# Piezoelectricity of a gapped honeycomb sheet: what the small-gap assumption costs

The valley Chern number formula gives the clamped-ion piezoelectric coefficient of a gapped honeycomb sheet from the bond length and one hopping parameter:

$$|e_{11}|=2|C_v|\,\frac{e\beta}{2\pi a}\;\longrightarrow\;\frac{e\beta}{2\pi a}\quad\text{for } |C_v|=\tfrac12 .$$

The value $|C_v|=1/2$ assumes a gap that is small compared with the hopping energy. This tutorial locates that assumption, drops it, derives the first correction, and evaluates it for a model of monolayer h-BN.

## Model and conventions

- Sublattice A has site energy $+\Delta$ and sublattice B has $-\Delta$, so the gap is $2\Delta$, with $\Delta>0$. The lower band is full, with two spins per state.
- Nearest neighbours are coupled by $-t_n$, with $t_n=t$ without strain. The bonds from A to B are $\boldsymbol\delta_1=a(1,0)$ and $\boldsymbol\delta_{2,3}=a(-\tfrac12,\pm\tfrac{\sqrt3}{2})$. The $x$ axis therefore lies along a bond.
- Orbitals are orthogonal and point-like, and strain leaves $\Delta$ unchanged.
- "Clamped-ion" means that both sublattices follow the homogeneous strain. A bond then stretches by the fraction $\varepsilon_n=\boldsymbol\delta_n\!\cdot\!\varepsilon\!\cdot\!\boldsymbol\delta_n/a^2$, and $\delta t_n=-\beta t\,\varepsilon_n$ with $\beta=-d\ln t/d\ln d$, where $d$ is the bond length under strain.
- Polarisation is the proper one, counted in coordinates that deform with the sheet. The electron charge is $-e$.

The Hamiltonian has diagonal elements $\pm\Delta$ and the off-diagonal element

$$f(\mathbf k)=-\sum_n t_n e^{i\mathbf k\cdot\boldsymbol\delta_n},\qquad E=\sqrt{\Delta^2+|f|^2}.$$

With the Berry connection $i\langle u|\partial u\rangle$, the lower band has the curvature

$$\Omega_{\lambda k_x}=-\frac{\Delta}{2E^3}\,\mathrm{Im}\!\left[(\partial_\lambda f)^*\,\partial_{k_x}f\right],$$

where $\lambda$ is a strain component. Adiabatic transport then gives

$$\frac{\partial P_x}{\partial\lambda}=-2e\int\frac{d^2k}{(2\pi)^2}\,\Omega_{\lambda k_x}.$$

## Where the assumption enters

Expand $f$ about the valley $\mathbf K=(0,4\pi/(3\sqrt3a))$, with $\mathbf k=\mathbf K+\mathbf q$. To first order in $\mathbf q$ and in strain,

$$f=-iv\left[(q_x+A_x)+i(q_y+A_y)\right],\qquad v=\tfrac32ta,$$

$$\mathbf A=\frac{\beta}{2a}\left(2\varepsilon_{xy},\;\varepsilon_{xx}-\varepsilon_{yy}\right).$$

Strain shifts this valley by $-\mathbf A$ and the opposite valley by $+\mathbf A$. The curvature also changes sign between valleys, so the two contributions to the polarisation add.

One valley, integrated out to a radius $q_c$, supplies

$$|C_v|=\frac1{2\pi}\int_0^{q_c}\!\frac{\Delta v^2}{2(\Delta^2+v^2q^2)^{3/2}}\,2\pi q\,dq=\frac12\left[1-\frac{\Delta}{\sqrt{\Delta^2+v^2q_c^2}}\right].$$

**The assumption enters when $q_c$ is sent to infinity.** That step gives $|C_v|=1/2$ and $e_{11}=-e\beta/(2\pi a)$, the minus sign belonging to bonds that point from A to B along $+x$. The step needs $\Delta\ll vq_c$, and the Brillouin zone limits $q_c$ to the order of $1/a$. The condition is therefore $\Delta\ll t$.

It is tempting to keep the cone and cut it off at a disc with half the zone area, $a^2q_c^2=4\pi/(3\sqrt3)$. The first correction would then be a relative loss of 0.429 $\Delta/t$. This estimate still treats strain as a momentum shift far from the valleys. The lattice calculation below does not.

## Dropping the assumption

Keep the full $f(\mathbf k)$. The curvature now contains

$$\mathrm{Im}\left[(\partial_\lambda f)^*\partial_{k_x}f\right]=t\sum_{n,m}\frac{\partial t_n}{\partial\lambda}\,\delta_{m,x}\cos\left[\mathbf k\cdot(\boldsymbol\delta_m-\boldsymbol\delta_n)\right].$$

Two symmetry facts simplify the zone integral.

1. After weighting with $1/E^3$ and integrating, the cosine gives the same value for every pair $m\neq n$. Because $\sum_m\boldsymbol\delta_m=0$, the double sum reduces to $\sum_n(\partial t_n/\partial\lambda)\,\delta_{n,x}$ times the integral of $(1-\cos)/E^3$.
2. Write $|f|=tg$. Then $g^2$ equals 3 plus twice the sum of the three different cosines, so each cosine may be replaced by $(g^2-3)/6$.

The strain factor is $\sum_n\delta t_n\,\delta_{n,x}=-\tfrac34\beta ta\,(\varepsilon_{xx}-\varepsilon_{yy})$. With the cell area $3\sqrt3a^2/2$ and $s=\Delta/t$, the result is

$$e_{11}=-\frac{e\beta}{2\pi a}\,R(s),\qquad R(s)=\frac{\pi}{6\sqrt3}\left\langle\frac{s\,(9-g^2)}{(s^2+g^2)^{3/2}}\right\rangle .$$

The brackets denote the average over the zone, that is, over two independent phases in $g=|1+e^{i\theta_1}+e^{i\theta_2}|$. For $s\to0$ the weight collects at the two valleys, where $g=0$, and $R\to1$. The small-gap formula is recovered. At finite gap, $R/2$ takes the place of $|C_v|$ as an effective valley number.

## The first correction

Setting $s=0$ inside the average makes it diverge at the valleys, so a direct Taylor expansion fails. A Bessel-function representation avoids this.

**Step 1: turn the zone average into a single integral.** For $s>0$,

$$\frac{s}{(s^2+g^2)^{3/2}}=\int_0^\infty r\,e^{-sr}J_0(gr)\,dr .$$

The number $g$ is the length of a sum of three unit vectors in a plane with independent directions. Averaging a plane wave over these directions gives one factor $J_0(r)$ per vector, so $\langle J_0(gr)\rangle=J_0(r)^3$.

A factor $-g^2$ is produced by the radial Laplacian $\partial_r^2+r^{-1}\partial_r$ acting on $J_0(gr)$. Applied to $J_0^3$, it gives

$$\langle(9-g^2)J_0(gr)\rangle=6J_0(J_0^2+J_1^2),$$

where functions without an argument are taken at $r$. Hence

$$R(s)=\frac{\pi}{\sqrt3}\int_0^\infty r\,e^{-sr}J_0\,(J_0^2+J_1^2)\,dr .$$

**Step 2: take the slope at zero gap.** Differentiating with respect to $s$ brings down a factor $-r$. The new integrand can be split as

$$r^2J_0(J_0^2+J_1^2)=\frac{dQ}{dr}+\frac{J_0^2J_1}{2r}-\frac{J_0^3}{6},$$

$$Q=r^2J_1(J_0^2+J_1^2)-rJ_0J_1^2-\tfrac13rJ_0^3+\tfrac12J_0^2J_1 .$$

$Q$ vanishes at $r=0$. At large $r$ its growing part oscillates about zero with an amplitude proportional to $\sqrt r$. After integration by parts, its contribution $s\int_0^\infty e^{-sr}Q\,dr$ therefore vanishes as $s\to0$.

**Step 3: identify the remaining integrals.** They are zone averages:

$$\int_0^\infty J_0^3\,dr=\left\langle\frac1g\right\rangle,\qquad \int_0^\infty\frac{3J_0^2J_1}{r}\,dr=\langle g\rangle .$$

The first follows from $\int_0^\infty J_0(gr)\,dr=1/g$. The second follows from $3J_0^2J_1=\langle gJ_1(gr)\rangle$ and $\int_0^\infty J_1(x)\,dx/x=1$. The first correction is therefore

$$R(s)=1-\kappa s+\dots,\qquad \kappa=\frac{\pi}{6\sqrt3}\left(\langle g\rangle-\left\langle\frac1g\right\rangle\right).$$

The two averages are the mean length and mean inverse length of a three-step random walk in the plane, with unit steps. The closed forms known for that walk give

$$\kappa=\frac{3\sqrt3\;2^{2/3}}{8\pi^3}\,\Gamma\!\left(\tfrac23\right)^6 .$$

Numerically, $\kappa$ is 0.205. In terms of the piezoelectric coefficient,

$$|e_{11}|=\frac{e\beta}{2\pi a}\left(1-\kappa\frac{\Delta}{t}+\dots\right).$$

The correction is linear in the gap and lowers the response. The cut-off cone gave the right sign but more than twice the coefficient.

## Size in a model of monolayer h-BN

Take a model sheet with the following assumed parameters: hopping $t$ = 2.5 eV, half-gap $\Delta$ = 3 eV, bond length $a$ = 0.145 nm, and $\beta$ = 3. The ratio $\Delta/t$ is 1.20, so the condition $\Delta\ll t$ is not met.

| Quantity for the model sheet | Value |
|---|---|
| Small-gap coefficient $e\beta/(2\pi a)$ | 5.28 × 10⁻¹⁰ C/m |
| First correction, relative: $-\kappa\Delta/t$ | −0.246 |
| First correction to the coefficient | −1.30 × 10⁻¹⁰ C/m |
| Coefficient with the first correction | 3.98 × 10⁻¹⁰ C/m |
| Full lattice factor $R$ | 0.489 |
| Coefficient with the full factor | 2.58 × 10⁻¹⁰ C/m |

The first correction removes 24.6 percent of the small-gap value. The full integral removes 51.1 percent. At this gap the linear term therefore captures the direction of the change but not its whole size, and the full $R$ is the factor to use.

The same comparison at smaller ratios shows how the two results separate:

| $\Delta/t$ | First correction, $1-\kappa\Delta/t$ | Full $R$ |
|---|---|---|
| 0.25 | 0.949 | 0.923 |
| 0.5 | 0.897 | 0.807 |
| 1 | 0.795 | 0.568 |

In each row the full factor lies below the linear result, and the distance grows down the table.

The plot below shows the full factor $R$ and the first correction as functions of $\Delta/t$, the only parameter on which they depend. The two curves come together towards zero gap and separate steadily as the gap grows. At the vertical line, which marks the h-BN model at $\Delta/t$ = 1.20, the full factor is 0.489, while the linear result is still 0.754.

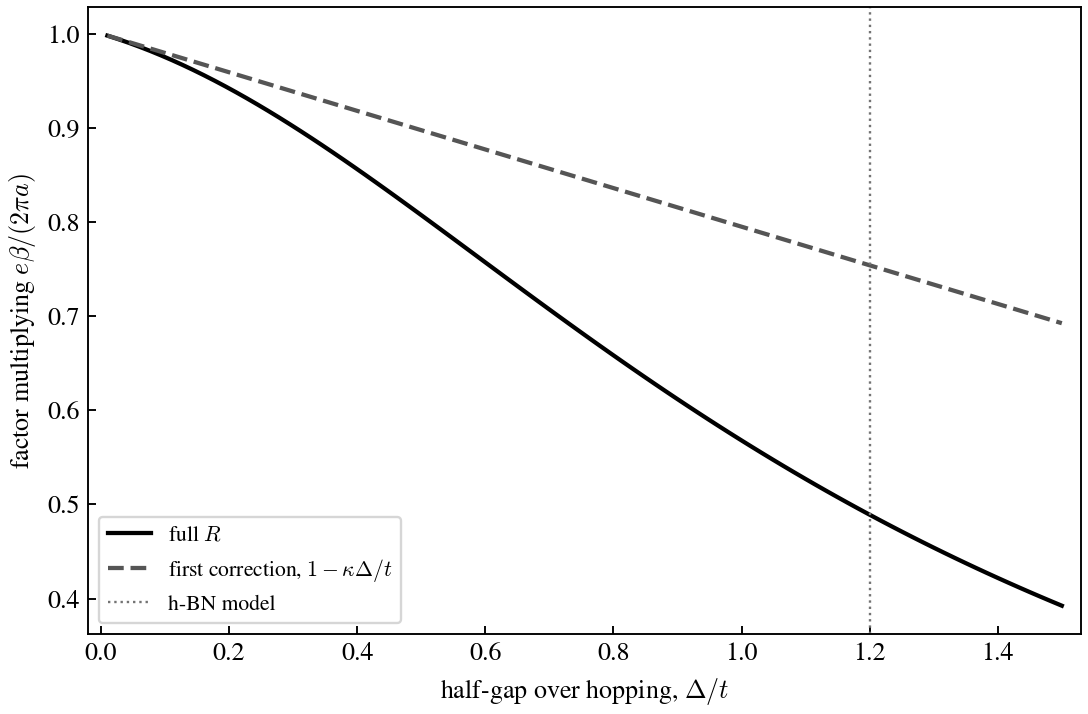

## Using the result

For a sheet that meets the premises listed at the start, the calculation has three steps:

1. Compute $e\beta/(2\pi a)$ from the bond length and the hopping parameter.
2. Form $\Delta/t$, with $\Delta$ equal to half the gap.
3. Multiply by $R(\Delta/t)$ from the single Bessel integral. When $\Delta/t$ is small enough for terms beyond the linear one to be dropped, use $1-\kappa\Delta/t$.

Within this model, $R$ depends on $\Delta/t$ alone. Changing $\beta$ or $a$ at fixed $\Delta/t$ rescales the coefficient in coulombs per metre and leaves the relative correction unchanged.